Arccosine law for the power-up bit error rate

STATEMENT

An SRAM cell that powers up without stored data takes the sign of its mismatch plus noise as its bit. Let the mismatch have mean zero and standard deviation Sm over the cells of a population, and let the noise have mean zero and standard deviation Sn over power-ups. Both are Gaussian. With the ratio r = Sn/Sm, two error probabilities follow.

One power-up against the noise-free preferred state of the same cell:

P₁ = arctan(Sn/Sm)/π = arctan(r)/π.

Two power-ups of the same cell against each other:

P₂ = arccos[Sm²/(Sm² + Sn²)]/π = arccos[1/(1 + r²)]/π.

Each probability refers to a cell drawn at random from the population. The inverse functions are in radians, with arctan(r) between 0 and π/2 and arccos between 0 and π.

For large-area cells with small mismatch and a ratio Sn/Sm = 0.5, the law gives P₁ = 0.148 and P₂ = 0.205. The mismatch and the noise enter through their ratio, so a small Sm by itself does not fix the error rate.

MODEL AND CONVENTIONS

The mismatch M is the net imbalance between the two halves of the cell, referred to the voltage difference between its storage nodes. It stays fixed from one power-up to the next. The noise in power-up i is Nᵢ, referred to the same difference. At the moment when the latch decides, the total imbalance is

Vᵢ = M + Nᵢ.

The bit is 1 for Vᵢ > 0 and 0 for Vᵢ < 0. The preferred state is the bit for Nᵢ = 0: it is 1 for M > 0 and 0 for M < 0. The variables are continuous, so ties have probability zero.

The premises are these:

(a) M, N₁ and N₂ are independent Gaussian variables with mean zero.
(b) M has variance Sm², and N₁ and N₂ each have variance Sn², with Sm > 0 and Sn > 0.
(c) The decision threshold is at zero, and the previous content of the cell leaves no trace in Vᵢ.

The variance of Vᵢ is S² = Sm² + Sn². The covariance of V₁ and V₂ is Sm², because M is the one term that they share. The argument of the arccosine is therefore the correlation coefficient of the two total imbalances.

FIRST DERIVATION: ANGLES BETWEEN DIRECTIONS

This route turns each bit into the side of a plane on which a random vector lies.

Step 1. Scaled variables. Define g₀ = M/Sm, g₁ = N₁/Sn and g₂ = N₂/Sn. These are independent Gaussian variables with mean zero and variance one. The vector g = (g₀, g₁, g₂) has the probability density

(2π)^(−3/2) exp(−|g|²/2).

It depends on the length of g alone, so every rotation leaves it unchanged.

Step 2. Bits as signs of projections. Define the unit vectors

u₀ = (1, 0, 0),
u₁ = (Sm, Sn, 0)/S,
u₂ = (Sm, 0, Sn)/S.

Then M = Sm u₀·g, V₁ = S u₁·g and V₂ = S u₂·g. The factors Sm and S are positive. The preferred state and the two power-up bits are thus given by the signs of u₀·g, u₁·g and u₂·g.

Step 3. Two signs in one plane. Take any two unit vectors u and w at an angle θ with 0 < θ < π. In the plane that they span, choose the perpendicular unit vectors

e₁ = u,
e₂ = (w − u cos θ)/sin θ.

The second has length one, because |w − u cos θ|² = 1 − cos²θ = sin²θ. It is perpendicular to u, because u·w = cos θ. Let X = e₁·g and Y = e₂·g. A rotation can turn e₁ and e₂ into two coordinate axes, and the density of g does not change under it. Integration over the third coordinate then leaves the joint density

exp[−(X² + Y²)/2]/(2π).

In polar coordinates X = ρ cos φ and Y = ρ sin φ, the probability element is

ρ exp(−ρ²/2) dρ × dφ/(2π).

It is a product of a factor in ρ and a constant factor in φ, so the angle φ is uniform over a full turn.

Step 4. The wedges of disagreement. The projections are

u·g = ρ cos φ,
w·g = X cos θ + Y sin θ = ρ cos(φ − θ).

The first is positive for φ between −π/2 and π/2. The second is positive for φ between θ − π/2 and θ + π/2. One is positive and the other negative in two wedges:

from −π/2 to θ − π/2, and
from π/2 to θ + π/2.

Each wedge has the angle θ. Their share of the full turn is 2θ/(2π), and hence

P(signs differ) = θ/π.

Step 5. One power-up against the preferred state. Let ψ be the angle between u₀ and u₁. Their scalar product gives cos ψ = Sm/S. Since ψ lies between 0 and π/2, sin ψ = Sn/S and tan ψ = Sn/Sm. Step 4 gives

P₁ = ψ/π = arctan(Sn/Sm)/π.

Step 6. Two power-ups. Let θ now be the angle between u₁ and u₂. Their second and third components do not overlap, so cos θ = Sm²/S². Step 4 gives

P₂ = θ/π = arccos[Sm²/(Sm² + Sn²)]/π.

This completes the first derivation. At the ratio 0.5 the two angles are ψ = 0.464 rad and θ = 0.644 rad.

SECOND DERIVATION: ERROR RATE OF A FIXED CELL, THEN THE POPULATION AVERAGE

This route fixes the mismatch of a cell, finds its error probability from the noise, and averages over the cells. The averages are evaluated through their derivatives with respect to r.

Step 1. One fixed cell. Write M = Sm x, where x has the density f(x) = exp(−x²/2)/√(2π). A power-up contradicts the preferred state when the noise opposes the mismatch and exceeds it in magnitude. With |M|/Sn = |x|/r, the probability of this event is

q(x) = ½ erfc[|x|/(r√2)] = ½ {1 − erf[|x|/(r√2)]}.

Two power-ups of the fixed cell are independent, because N₁ and N₂ are independent. They disagree when one is wrong and the other right, which has the probability 2q(1 − q).

Step 2. Averages over cells. Both q and f are even in x, so the averages can be taken over positive x and doubled:

P₁(r) = ∫₀^∞ f(x) {1 − erf[x/(r√2)]} dx,

P₂(r) = ∫₀^∞ f(x) {1 − erf²[x/(r√2)]} dx.

The second line uses 4q(1 − q) = (1 − erf)(1 + erf) = 1 − erf².

Step 3. Starting values. As r goes to zero from above, the error function goes to one for every x > 0, and both integrands go to zero. They stay below f(x), which has a finite integral. By the dominated convergence theorem, P₁ and P₂ go to zero.

Step 4. Derivative of P₁. For x > 0,

∂ erf[x/(r√2)]/∂r = −√(2/π) (x/r²) exp[−x²/(2r²)].

On any interval of r that begins at some r₁ > 0, the derivatives of both integrands are bounded in magnitude by a constant times x f(x). This bound has a finite integral, so the derivative may be taken inside the integral. With A = 1 + 1/r²,

dP₁/dr = [1/(πr²)] ∫₀^∞ x exp(−Ax²/2) dx
= 1/(πr²A)
= 1/[π(1 + r²)].

Integration from zero, with the starting value of step 3, gives

P₁ = arctan(r)/π.

Step 5. Derivative of P₂. The square of the error function brings in a factor 2 erf:

dP₂/dr = [2/(πr²)] J,

J = ∫₀^∞ x exp(−Ax²/2) erf[x/(r√2)] dx.

Integrate J by parts, with −exp(−Ax²/2)/A as the antiderivative of x exp(−Ax²/2). The boundary term vanishes at x = 0 because erf(0) = 0, and at infinity because the exponential vanishes there. The derivative of the error function with respect to x is √(2/π) exp[−x²/(2r²)]/r. Hence

J = [1/(Ar)] √(2/π) ∫₀^∞ exp(−Bx²/2) dx, with B = A + 1/r² = 1 + 2/r².

The remaining Gaussian integral equals √[π/(2B)]. Therefore

J = 1/(Ar√B) = r²/[(1 + r²)√(2 + r²)],

and

dP₂/dr = 2/[π(1 + r²)√(2 + r²)].

Step 6. Integration of the derivative. Put c = 1/(1 + r²). Then dc = −2rc² dr, and

1 − c² = c²[(1 + r²)² − 1] = c²r²(2 + r²).

Since r and c are positive, √(1 − c²) = cr√(2 + r²). It follows that

−dc/√(1 − c²) = 2c dr/√(2 + r²) = π dP₂.

At r = 0 the value of c is one, where P₂ is zero. Integration from there down to c = 1/(1 + r²) gives πP₂ = arccos(c), that is,

P₂ = arccos[1/(1 + r²)]/π = arccos[Sm²/(Sm² + Sn²)]/π.

This completes the second derivation.

WHAT EACH ROUTE ASSUMES

Both derivations use premises (a) to (c). They use them at different places, and each can give up a different part.

The first route needs a uniform direction of the scaled vector g. Independent Gaussian components with mean zero supply it. The length of g never enters the result. If M, N₁ and N₂ of a cell are all multiplied by one common positive random factor that is independent of g, every sign stays as it was and both formulas remain true, although the products need no longer be Gaussian.

The first route can also admit noise that is correlated between power-ups. Let M remain independent of the jointly Gaussian pair N₁, N₂, whose correlation coefficient is k, with −1 < k < 1. The correlation coefficient of V₁ and V₂ becomes

C = (Sm² + kSn²)/(Sm² + Sn²).

The pair V₁/S, V₂/S has the same joint distribution as X, CX + √(1 − C²) Y, with X and Y as in step 3. These are projections on two directions at the angle arccos(C). Step 4 then gives P₂ = arccos(C)/π. For k > 0 the correlation C is larger than for independent noise, and P₂ is smaller. P₁ is unchanged, since it involves a single power-up.

The first route does need the mean of zero. A nonzero mean shifts the centre of the distribution away from the point where the decision planes meet, and the angle φ is then no longer uniform.

The second route needs independence of the two power-ups at fixed mismatch, since it multiplies their probabilities. It does not need a Gaussian population to set up the average. For any mismatch density F(M) and independent noise with the same distribution in both power-ups,

P₂ = 2∫ F(M) p(M)[1 − p(M)] dM,

where p(M) is the probability of a 1 at fixed M and the integral runs over all M. The Gaussian forms and the mean of zero enter when this integral is reduced to an arccosine. The second route also uses differentiation under the integral and the starting value at r = 0, both justified above.

The average therefore gives a value where the arccosine no longer applies. For an assumed systematic offset of 1 Sm in the mean of the mismatch, with the ratio still 0.5, numerical integration gives P₂ = 0.135. This is smaller than the value 0.205 for zero mean.

A CHECK AT EQUAL SPREADS

For Sn = Sm, the probability of a 1 in a fixed cell is p = Φ(M/Sm), where Φ is the cumulative distribution function of a standard Gaussian variable. A continuous variable inserted into its own cumulative distribution function is uniform between 0 and 1, so p is uniform over the population. Then

P₂ = ∫₀¹ 2p(1 − p) dp = 1/3,

P₁ = ∫₀¹ min(p, 1 − p) dp = 1/4.

The formulas give the same: arccos(1/2)/π = 1/3 and arctan(1)/π = 1/4.

CONSEQUENCES

Relation between the two rates. The cosines in the first derivation obey cos θ = cos²ψ. Hence

cos(πP₂) = cos²(πP₁).

Since cos ψ lies between 0 and 1, its square is smaller than itself, so θ > ψ and P₂ > P₁ for every positive r. For small r, the derivatives at zero give P₁ ≈ r/π and P₂ ≈ √2 r/π. The ratio P₂/P₁ then tends to √2. For large r, both probabilities tend to 1/2.

Error probability is plotted against the ratio r = Sn/Sm on a logarithmic axis, as P₁ and P₂ for zero-mean mismatch and independent zero-mean noise. Both curves rise steadily from near zero towards 1/2, with P₂ above P₁, and the gap between them closes at both ends.

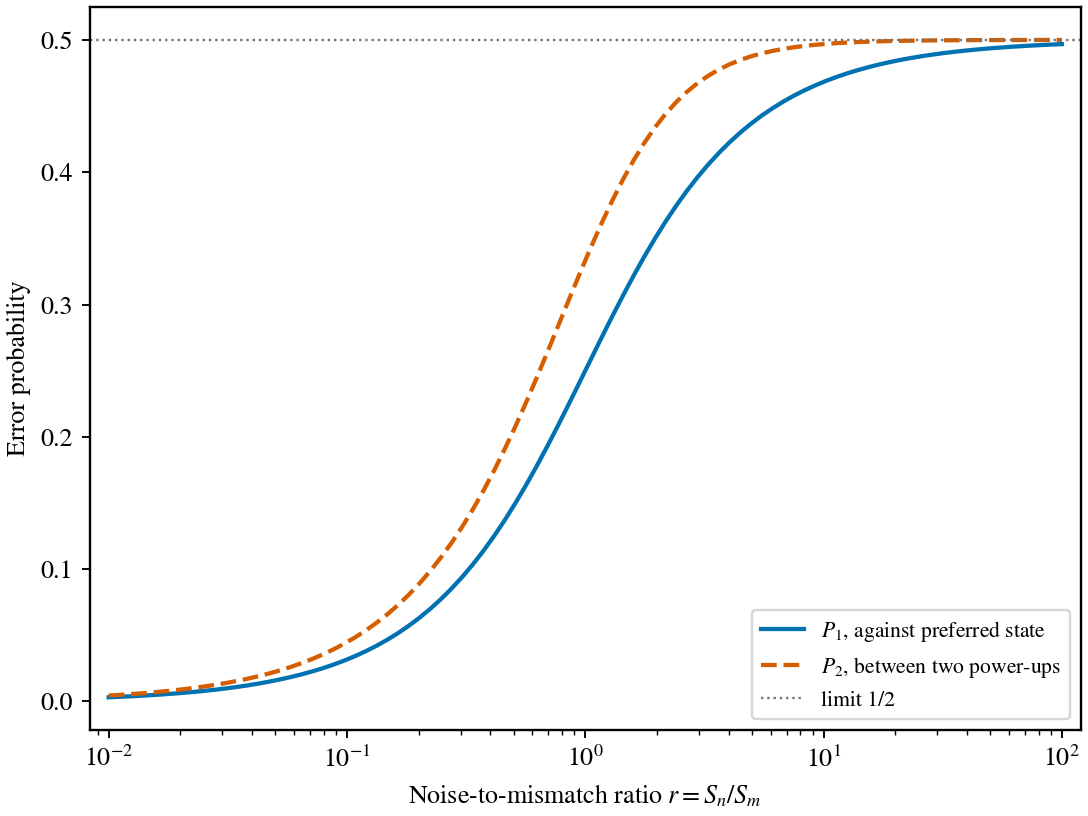

Errors repeat in the same cells. Let angle brackets denote the average over cells. Then P₁ = ⟨q⟩ and P₂ = 2⟨q⟩ − 2⟨q²⟩. The probability that both power-ups contradict the preferred state is

⟨q²⟩ = P₁ − P₂/2.

At the ratio 0.5 this equals 0.0452. Given that the first power-up is wrong, the second is wrong with probability ⟨q²⟩/P₁ = 0.306, compared with P₁ = 0.148 for a cell about which nothing is known. The variance of q over the cells is

⟨q²⟩ − ⟨q⟩² = P₁(1 − P₁) − P₂/2.

A variance cannot be negative, so P₂ ≤ 2P₁(1 − P₁). The right-hand side is the value that would follow if errors fell independently on the cells in each power-up. Here it is 0.252, against the correct P₂ = 0.205.

Three power-ups. Among three bits, either no pair disagrees or exactly two pairs do. The expected number of disagreeing pairs is 3P₂, so the probability that the three bits are not all equal is 3P₂/2. At the ratio 0.5 it is 0.307.

Ratio from a comparison of two readouts. P₂ rises steadily with r from 0 towards 1/2, and the law can be inverted:

r = √[1/cos(πP₂) − 1], for 0 < P₂ < 1/2.

A disagreement probability of 0.1 thus corresponds to r = 0.227 and to P₁ = 0.0710. The preferred states need not be known for this step.

Counts in an array. Take an array of 65536 cells whose mismatches and noises are independent from cell to cell. Before the mismatches are known, the number of bits that differ between two power-ups has a binomial distribution. At the ratio 0.5 its mean is 13424, and its standard deviation √[nP₂(1 − P₂)], with n the number of cells, is 103.

Cell area. Suppose that Sm² is inversely proportional to the cell area and that Sn does not change with it. An area larger by a factor a then raises r by √a. Starting from the ratio 0.5 at a = 1, the model gives:

a = 1/4: r = 0.250, P₁ = 0.0780, P₂ = 0.110
a = 1: r = 0.5, P₁ = 0.148, P₂ = 0.205
a = 4: r = 1, P₁ = 0.250, P₂ = 0.333

If Sn² is also inversely proportional to the area, r does not change, and neither do P₁ and P₂. Larger cells thus raise the power-up error rate when their mismatch falls faster than their noise.